\section{Fierz rearrangement and the exchange term of the Breit interaction}

The exchange matrix element of the interaction between two electrons contains two Dirac bilinears, each of which joins two different orbitals. The Fierz identity rewrites such a product as a sum of products in which each orbital is joined to itself. We derive the identity from the completeness of the Dirac matrices and then evaluate both of its sides in closed form for two electrons in the two $1s_{1/2}$ orbitals of an ion with nuclear charge number $Z$. This model fixes every entry of the Fierz matrix.

\subsection{The sixteen Dirac matrices}

We set $\hbar=c=1$, use the metric $(+,-,-,-)$, and write $m$ for the electron mass and $\alpha$ for the fine-structure constant. In terms of the Pauli matrices $\boldsymbol\sigma$, the Dirac representation is
\begin{equation}
\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\boldsymbol\gamma=\begin{pmatrix}0&\boldsymbol\sigma\\-\boldsymbol\sigma&0\end{pmatrix},\quad
\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\end{equation}
We define $\sigma^{\mu\nu}=\frac i2[\gamma^\mu,\gamma^\nu]$, $P_{L,R}=\frac12(1\mp\gamma_5)$, $\boldsymbol\alpha=\gamma^0\boldsymbol\gamma$, $\boldsymbol\Sigma=\boldsymbol\alpha\gamma_5$ and $\bar\psi=\psi^\dagger\gamma^0$, and abbreviate $\bar\psi_1\Gamma\psi_2$ as $(\bar1\Gamma2)$. Spinor components are commuting complex numbers (c-numbers) unless stated otherwise.

Up to phases, the products of $p$ distinct gamma matrices give sixteen matrices $\Gamma^M$, with inverses $\Gamma_M$. They form the scalar, vector, tensor, axial and pseudoscalar classes:
\begin{equation}
\begin{array}{c|ccccc}
\text{class}&S&V&T&A&P\\
p&0&1&2&3&4\\ \hline
\Gamma^M&1&\gamma^\mu&\sigma^{\mu\nu}\ (\mu<\nu)&\gamma^\mu\gamma_5&\gamma_5\\
\Gamma_M&1&\gamma_\mu&\sigma_{\mu\nu}&\gamma_5\gamma_\mu&\gamma_5
\end{array}
\end{equation}
Each $\Gamma^M\ne1$ anticommutes with some $\gamma^\mu$: with one of its own factors if $p$ is even, and with a missing factor if $p$ is odd. It is therefore traceless. For $M\ne N$ the product $\Gamma^M\Gamma_N$ is proportional to one of these traceless matrices, so $\mathrm{tr}(\Gamma^M\Gamma_N)=4\delta^M_N$. The sixteen matrices are thus linearly independent, and any $4\times4$ matrix $Y$ has the expansion
\begin{equation}\label{fz:complete}
Y=\frac14\sum_N\Gamma^N\,\mathrm{tr}(Y\Gamma_N).
\end{equation}

\subsection{The Fierz matrix}

For four arbitrary spinors, define the products in the original and in the rearranged order,
\begin{equation}
X_p=\sum_{M\in p}(\bar1\Gamma^M2)(\bar3\Gamma_M4),\qquad
\tilde X_p=\sum_{M\in p}(\bar1\Gamma^M4)(\bar3\Gamma_M2),
\end{equation}
where the sums run over one class. Apply Eq.~\eqref{fz:complete} to $Y=\Gamma^M\psi_2\bar\psi_3\Gamma_M$, with $M$ fixed, and place the result between $\bar\psi_1$ and $\psi_4$:
\begin{equation}
(\bar1\Gamma^M2)(\bar3\Gamma_M4)=\frac14\sum_N(\bar1\Gamma^N4)(\bar3\,\Gamma_M\Gamma_N\Gamma^M\,2).
\end{equation}
If $\Gamma^M$ has $p$ factors, $\Gamma_N$ has $q$ factors, and $j$ factors are common to both, then $\Gamma_M\Gamma_N\Gamma^M=(-1)^{pq-j}\Gamma_N$. For a given $N$, class $p$ has $\binom qj\binom{4-q}{p-j}$ members with $j$ common factors. Summing over the class gives the Fierz identity
\begin{equation}\label{fz:fierz}
X_p=\sum_qF_{pq}\tilde X_q,\qquad
F_{pq}=\frac{(-1)^{pq}}4\sum_j(-1)^j\binom qj\binom{4-q}{p-j}.
\end{equation}
The sum over $j$ is the coefficient of $t^p$ in $(1-t)^q(1+t)^{4-q}$. With rows and columns in the order $S,V,T,A,P$,
\begin{equation}\label{fz:F}
F=\frac14\begin{pmatrix}
1&1&1&1&1\\4&-2&0&2&-4\\6&0&-2&0&6\\4&2&0&-2&-4\\1&-1&1&-1&1
\end{pmatrix}.
\end{equation}
Interchanging the labels 2 and 4 gives $\tilde X=FX$, in agreement with $F^2=1$. For anticommuting spinor components the interchange of $\psi_2$ and $\psi_4$ is an odd permutation, and $F$ is replaced by $-F$.

The chiral identities follow from the vector row,
\begin{equation}\label{fz:V}
X_V=\tilde X_S-\tfrac12\tilde X_V+\tfrac12\tilde X_A-\tilde X_P.
\end{equation}
Replacing $\psi$ by $P_L\psi$ replaces $\bar\psi$ by $\bar\psi P_R$. The classes $S,T,P$ commute with $\gamma_5$, so their bilinears vanish between spinors of equal chirality. The classes $V,A$ anticommute with $\gamma_5$, so theirs vanish between spinors of opposite chirality.

Let all four spinors be left-handed. Then $\tilde X_S=\tilde X_P=0$. Since $\gamma^\mu\gamma_5P_L=-\gamma^\mu P_L$ and $\gamma_5\gamma_\mu P_L=\gamma_\mu P_L$, we also have $\tilde X_A=-\tilde X_V$, and Eq.~\eqref{fz:V} becomes
\begin{equation}\label{fz:LL}
(\bar1\gamma^\mu P_L2)(\bar3\gamma_\mu P_L4)=-(\bar1\gamma^\mu P_L4)(\bar3\gamma_\mu P_L2).
\end{equation}
Next let spinors 1 and 2 be left-handed and spinors 3 and 4 right-handed. Then $\tilde X_V=\tilde X_A=0$ and $\tilde X_P=-\tilde X_S$, so that
\begin{equation}\label{fz:LR}
(\bar1\gamma^\mu P_L2)(\bar3\gamma_\mu P_R4)=2(\bar1P_R4)(\bar3P_L2).
\end{equation}
The same arguments give both identities with $L$ and $R$ interchanged.

\subsection{Two electrons in two orbitals}

Take a fixed point nucleus and put $\zeta=Z\alpha$, $s=\sqrt{1-\zeta^2}$ and $\lambda=\zeta m$. We require $\frac12<s<1$, which includes all $Z$ from 1 to 83. The two Dirac--Coulomb ground-state orbitals, both of energy $ms$, are
\begin{equation}
\psi_\tau(\mathbf x)=\sqrt{\rho(r)}\,u_\tau(\mathbf n),\quad
u_\tau(\mathbf n)=\begin{pmatrix}a\chi_\tau\\ ib\,\boldsymbol\sigma\cdot\mathbf n\,\chi_\tau\end{pmatrix},\quad
\rho(r)=\frac{(2\lambda)^{2s+1}r^{2s-2}e^{-2\lambda r}}{4\pi\Gamma(2s+1)}.
\end{equation}
Here $\mathbf x=r\mathbf n$ with $\mathbf n$ a unit vector, $\Gamma(\cdot)$ is Euler's function, and $\chi_\tau$ with $\tau=\pm$ are the Pauli spinors for spin up and down along a unit vector $\mathbf e$. The amplitudes $a=\sqrt{(1+s)/2}$ and $b=\sqrt{(1-s)/2}$ obey $a^2+b^2=1$ and $2ab=\zeta$.

These two orbitals form the smallest basis that can hold two electrons. It contains a single antisymmetric state, their Slater determinant. The interaction energy $\Delta E$ of the model is the expectation value in this state of the Coulomb--Breit operator
\begin{equation}\label{fz:breit}
W=\frac{\alpha\,(1-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2)}{r_{12}}
-\frac\alpha2(\boldsymbol\alpha_1\cdot\nabla)(\boldsymbol\alpha_2\cdot\nabla')\,r_{12},
\end{equation}
where $r_{12}=|\mathbf x-\mathbf x'|$ and the gradients act on $r_{12}$. The terms that contain $\boldsymbol\alpha_1$ and $\boldsymbol\alpha_2$ make up the Breit interaction.

With $\boldsymbol\sigma_{\tau\tau'}=\chi_\tau^\dagger\boldsymbol\sigma\chi_{\tau'}$, the transition densities and currents are
\begin{equation}\label{fz:current}
\psi_\tau^\dagger\psi_{\tau'}=\rho\,\delta_{\tau\tau'},\qquad
\psi_\tau^\dagger\boldsymbol\alpha\psi_{\tau'}=\zeta\rho\,\boldsymbol\sigma_{\tau\tau'}\times\mathbf n.
\end{equation}
Each current is tangential to spheres about the nucleus and has zero divergence. The gradient term of Eq.~\eqref{fz:breit} therefore drops out on integration by parts. The remaining term is a product of two four-currents, so $\Delta E=E_{\rm dir}-K$ with
\begin{align}
E_{\rm dir}&=\alpha\int d\Omega_{12}\,[\bar u_+(\mathbf n)\gamma^\mu u_+(\mathbf n)]\,[\bar u_-(\mathbf n')\gamma_\mu u_-(\mathbf n')],\\
K&=\alpha\int d\Omega_{12}\,[\bar u_+(\mathbf n)\gamma^\mu u_-(\mathbf n)]\,[\bar u_-(\mathbf n')\gamma_\mu u_+(\mathbf n')],
\end{align}
where $d\Omega_{12}$ stands for $d^3x\,d^3x'\,\rho(r)\rho(r')/r_{12}$. The $\mu=0$ part of $K$ vanishes by Eq.~\eqref{fz:current}, so $K$ is the exchange integral of the Breit interaction. The sign due to antisymmetry is explicit in $E_{\rm dir}-K$, and the orbitals are c-number spinors.

The integrand of $K$ is $X_V$ for the choice
\begin{equation}\label{fz:choice}
\psi_1=u_+(\mathbf n),\quad\psi_2=u_-(\mathbf n),\quad\psi_3=u_-(\mathbf n'),\quad\psi_4=u_+(\mathbf n').
\end{equation}
Equation~\eqref{fz:fierz} is algebraic, so it applies to spinors taken at different points. In $X_p$ each bilinear flips the spin at one point. In $\tilde X_p$ each bilinear keeps the spin and joins two points.

\subsection{Both orders in closed form}

We now compute all ten products without using the Fierz identity. Put
\begin{equation}
w=\mathbf n\cdot\mathbf n',\quad\mathbf k=\mathbf n\times\mathbf n',\quad\mathbf n_\pm=\mathbf n'\pm\mathbf n,\quad D_{ij}=n_in'_j+n'_in_j-w\delta_{ij}.
\end{equation}
Then $\mathbf k^2=1-w^2$ and $\mathbf n_\pm^2=2(1\pm w)$, and $D$ has the eigenvalues $1,-1,-w$ along $\mathbf n_+,\mathbf n_-,\mathbf k$. Write $\bar u_\tau(\mathbf n)\Gamma u_{\tau'}(\mathbf n')=\chi_\tau^\dagger B[\Gamma]\chi_{\tau'}$. The rule $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijl}\sigma_l$ gives
\begin{equation}\label{fz:B}
\begin{aligned}
B[1]&=a^2-b^2(w+i\boldsymbol\sigma\cdot\mathbf k),&
B[\gamma^0]&=a^2+b^2(w+i\boldsymbol\sigma\cdot\mathbf k),\\
B[\boldsymbol\gamma]&=ab(i\mathbf n_-+\boldsymbol\sigma\times\mathbf n_+),&
B[\boldsymbol\alpha]&=ab(i\mathbf n_++\boldsymbol\sigma\times\mathbf n_-),\\
B[\gamma_5]&=iab\,\boldsymbol\sigma\cdot\mathbf n_+,&
B[\gamma^0\gamma_5]&=iab\,\boldsymbol\sigma\cdot\mathbf n_-,\\
B[\boldsymbol\gamma\gamma_5]&=a^2\boldsymbol\sigma+b^2(D\boldsymbol\sigma-i\mathbf k),&
B[\boldsymbol\Sigma]&=a^2\boldsymbol\sigma-b^2(D\boldsymbol\sigma-i\mathbf k).
\end{aligned}
\end{equation}
With a sum over the spatial index $i$, the classes $V$, $T$ and $A$ pair these matrices as $\gamma^0\otimes\gamma^0-\gamma^i\otimes\gamma^i$, $\Sigma^i\otimes\Sigma^i+\alpha^i\otimes\alpha^i$ and $\gamma^i\gamma_5\otimes\gamma^i\gamma_5-\gamma^0\gamma_5\otimes\gamma^0\gamma_5$.

The measure $d\Omega_{12}$ is invariant under a common rotation of $\mathbf x$ and $\mathbf x'$. We may therefore replace each integrand by its average $\langle\cdots\rangle$ over such rotations, or equivalently over the orientation of the spin axes at fixed $\mathbf n$ and $\mathbf n'$. The averages will be expressed through
\begin{equation}
\xi=a^2b^2=\tfrac14\zeta^2,\qquad Q(w)=a^4+\tfrac13b^4(4w^2-1).
\end{equation}

In the original order the two directions within each bilinear coincide, and the terms without $\boldsymbol\sigma$ vanish. In the first factor $\boldsymbol\sigma$ becomes $\mathbf v=\boldsymbol\sigma_{+-}$ and in the second it becomes $\mathbf v^*$, with $\langle v_iv_j^*\rangle=\frac23\delta_{ij}$. The nonzero first factors are $2ab\,\mathbf v\times\mathbf n$ for $\boldsymbol\gamma$, $2iab\,\mathbf v\cdot\mathbf n$ for $\gamma_5$, and $(a^2\pm b^2D_n)\mathbf v$ for $\boldsymbol\gamma\gamma_5$ and $\boldsymbol\Sigma$, where $(D_n)_{ij}=2n_in_j-\delta_{ij}$. Using $\mathrm{tr}\,D_n=-1$ and $\mathrm{tr}(D_nD_{n'})=4w^2-1$, we obtain the middle column of Eq.~\eqref{fz:both} below.

In the rearranged order the first factor is Eq.~\eqref{fz:B} with $\boldsymbol\sigma\to\mathbf e$. The second follows from it by $\mathbf e\to-\mathbf e$ and $\mathbf n\leftrightarrow\mathbf n'$. It equals the first for $1,\gamma^0,\boldsymbol\alpha,\gamma^0\gamma_5$ and is its negative for the other four entries. From $\langle e_i\rangle=0$ and $\langle e_ie_j\rangle=\frac13\delta_{ij}$, the squares, taken without complex conjugation, average to
\begin{equation}
\begin{aligned}
\langle B[1]^2\rangle&=Q-2\xi w,&\langle B[\gamma^0]^2\rangle&=Q+2\xi w,\\
\langle B[\boldsymbol\gamma]^2\rangle&=\tfrac23\xi(5w-1),&\langle B[\boldsymbol\alpha]^2\rangle&=-\tfrac23\xi(5w+1),\\
\langle B[\gamma_5]^2\rangle&=-\tfrac23\xi(1+w),&\langle B[\gamma^0\gamma_5]^2\rangle&=-\tfrac23\xi(1-w),\\
\langle B[\boldsymbol\gamma\gamma_5]^2\rangle&=Q-\tfrac23\xi w,&\langle B[\boldsymbol\Sigma]^2\rangle&=Q+\tfrac23\xi w.
\end{aligned}
\end{equation}
Combining them with these signs gives the right-hand column:
\begin{equation}\label{fz:both}
\begin{array}{c|c|c}
p&\langle X_p\rangle&\langle\tilde X_p\rangle\\ \hline
S&0&Q-2\xi w\\
V&-\frac{16}3\xi w&Q+\frac23\xi(8w-1)\\
T&2Q+\frac43\xi&-Q-\frac23\xi(6w+1)\\
A&2Q-\frac43\xi&-Q+\frac23\xi\\
P&-\frac83\xi w&\frac23\xi(1+w)
\end{array}
\end{equation}

\subsection{Comparison with the general identity}

Write $\langle X\rangle=Qf_1+\frac23\xi f_2+\frac23\xi wf_3$, and likewise $\langle\tilde X\rangle$ with vectors $\tilde f_i$. Equation~\eqref{fz:both} gives the components
\begin{equation}\label{fz:f}
\begin{aligned}
f_1&=(0,0,2,2,0),&\tilde f_1&=(1,1,-1,-1,0),\\
f_2&=(0,0,2,-2,0),&\tilde f_2&=(0,-1,-1,1,1),\\
f_3&=(0,-8,0,0,-4),&\tilde f_3&=(-3,8,-6,0,1).
\end{aligned}
\end{equation}
Multiplication by the matrix \eqref{fz:F} shows that $F\tilde f_i=f_i$ for each $i$. The model thus satisfies all five rows of the Fierz identity for every $w$ and $Z$.

Conversely, suppose that some constant matrix relates the two orders for all spinors. For $b\ne0$ the functions $Q(w)$, $1$ and $w$ are linearly independent, so this matrix maps each $\tilde f_i$ to $f_i$. By the interchange of labels 2 and 4 it also maps each $f_i$ to $\tilde f_i$. Now $f_1$ and $f_2$ span the $T$ and $A$ directions, while the $S,V,P$ components of $\tilde f_1,\tilde f_2,f_3$ have determinant 12. The matrix is therefore known on five independent vectors and equals $F$.

\subsection{Energies}

Expand $1/r_{12}=\sum_\ell(r_<^\ell/r_>^{\ell+1})P_\ell(w)$, where $P_\ell$ are the Legendre polynomials and $r_<$, $r_>$ are the smaller and the larger of $r,r'$. Orthogonality gives $\int d\Omega_{12}\,P_\ell(w)=R_\ell/(2\ell+1)$ with
\begin{equation}
R_\ell=\int d^3x\,d^3x'\,\rho(r)\rho(r')\frac{r_<^\ell}{r_>^{\ell+1}}
=\frac{4\lambda\,\Gamma(4s+1)}{\Gamma(2s+1)^2}\int_0^{1/2}t^{2s+\ell}(1-t)^{2s-1-\ell}\,dt.
\end{equation}
The last form follows by putting $t=r_</(r+r')$ and integrating over $r+r'$. For $\ell=0$ the integrand is $[\frac12-\frac12(1-2t)][t(1-t)]^{2s-1}$, whose first part gives a beta function and whose second is a total derivative. Integration by parts raises $\ell$. With $G=\Gamma(4s+1)/[16^s\,\Gamma(2s+1)^2]$,
\begin{equation}\label{fz:R}
R_0=\frac{\lambda(1-G)}s,\quad
R_1=\frac{(2s+1)R_0-4\lambda G}{2s-1},\quad
R_2=\frac{(2s+2)R_1-4\lambda G}{2s-2}.
\end{equation}
Since $Q=a^4+\frac19b^4+\frac89b^4P_2(w)$, its integral is $U=(a^4+\frac19b^4)R_0+\frac8{45}b^4R_2$. The integrals $K_p=\alpha\int d\Omega_{12}\,X_p$ are then the components of
\begin{equation}\label{fz:Kp}
\alpha\left(Uf_1+\tfrac23\xi R_0f_2+\tfrac29\xi R_1f_3\right),
\end{equation}
and the rearranged integrals $\tilde K_p$ follow on replacing $f_i$ by $\tilde f_i$. In the combination \eqref{fz:V} the terms in $U$ and $\xi R_0$ cancel, and both orders give the exchange integral
\begin{equation}\label{fz:K}
K=K_V=\tilde K_S-\tfrac12\tilde K_V+\tfrac12\tilde K_A-\tilde K_P=-\tfrac49\alpha\zeta^2R_1.
\end{equation}

For two-electron tungsten, $Z=74$ and $s=0.8417$, the model gives the following values in eV.
\begin{center}
\begin{tabular}{crrr}
$p$&$K_p$&$\tilde K_p$&$F_{Vp}\tilde K_p$\\ \hline
$S$&0&$1169.88$&$1169.88$\\
$V$&$-108.14$&$1249.29$&$-624.64$\\
$T$&$2559.43$&$-1360.82$&0\\
$A$&$2282.29$&$-1141.14$&$-570.57$\\
$P$&$-54.07$&$82.80$&$-82.80$
\end{tabular}
\end{center}
The last column sums to $-108.14$ eV, which is $K_V$. Its $S$, $V$ and $A$ entries each exceed this sum in magnitude.

These three entries cancel more and more completely as $Z$ decreases: for light ions they scale as $Z$, whereas the $P$ entry and the sum $K$ scale as $Z^3$. The figure shows the magnitudes of the four nonzero entries $F_{Vp}\tilde K_p$ and of $K$ against $Z$ on logarithmic axes, with tungsten marked at $Z=74$. Only the $S$ entry is positive, and the other three together outweigh it over the whole range.

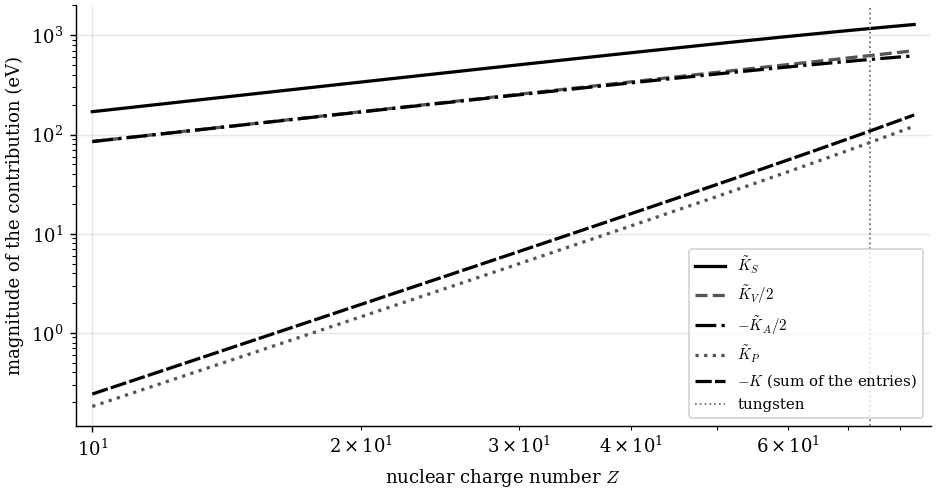

To display the chiral identities, insert $1=P_L+P_R$ in both currents of $K$. The equal-chirality part $LL+RR$ is $K_{\rm eq}=\frac12(K_V-K_A)$, and the opposite-chirality part $LR+RL$ is $K_{\rm op}=\frac12(K_V+K_A)$. Equations~\eqref{fz:LL} and \eqref{fz:LR} turn these into $-\frac12(\tilde K_V-\tilde K_A)$ and $\tilde K_S-\tilde K_P$. By Eq.~\eqref{fz:Kp}, either order yields
\begin{equation}
K_{\rm eq}=\alpha\left(-U+\tfrac23\xi R_0-\tfrac89\xi R_1\right),\qquad
K_{\rm op}=\alpha\left(U-\tfrac23\xi R_0-\tfrac89\xi R_1\right).
\end{equation}
For tungsten these are $-1195.22$ eV and $1087.07$ eV. As $\zeta\to0$ their ratios to $\alpha R_0$ tend to $-1$ and $+1$, so the two parts cancel at that order, as the orthogonality of $\chi_+$ and $\chi_-$ requires.

Finally, Eq.~\eqref{fz:current} gives the averaged direct integrand $1+\frac23\zeta^2w$, and hence $E_{\rm dir}=\alpha(R_0+\frac29\zeta^2R_1)$. This integrand agrees with $\langle\tilde X_V\rangle$ at $w=1$, where the two directions in Eq.~\eqref{fz:choice} coincide. The integrals differ: for tungsten $E_{\rm dir}=1479.66$ eV exceeds $\tilde K_V$. Subtracting Eq.~\eqref{fz:K} from the direct term gives
\begin{equation}
\Delta E=E_C+E_B,\qquad E_C=\alpha R_0,\qquad E_B=\tfrac23\alpha\zeta^2R_1.
\end{equation}
As $\zeta\to0$ we have $G\to\frac38$, $R_0/\lambda\to\frac58$ and $R_1/\lambda\to\frac38$. With the Hartree energy $E_h=\alpha^2m$, the leading terms of the Coulomb and Breit energies are therefore $\frac58ZE_h$ and $E_B^{(0)}=\frac14Z^3\alpha^2E_h$. The closed forms \eqref{fz:R} give the following values, with energies in eV.
\begin{center}
\begin{tabular}{rrrrr}
$Z$&$E_C$&$-K$&$E_B$&$E_B/E_B^{(0)}$\\ \hline
3&51.03&0.00652&0.00978&1.0001\\
14&239.02&0.665&0.997&1.0031\\
74&1425.59&108.14&162.22&1.1050\\
83&1663.50&157.49&236.24&1.1405
\end{tabular}
\end{center}
For a fixed point nucleus and to first order in $W$, the exchange term $-K$ is positive and supplies two thirds of the Breit energy of the $1s^2$ state for every $Z$ in the stated range.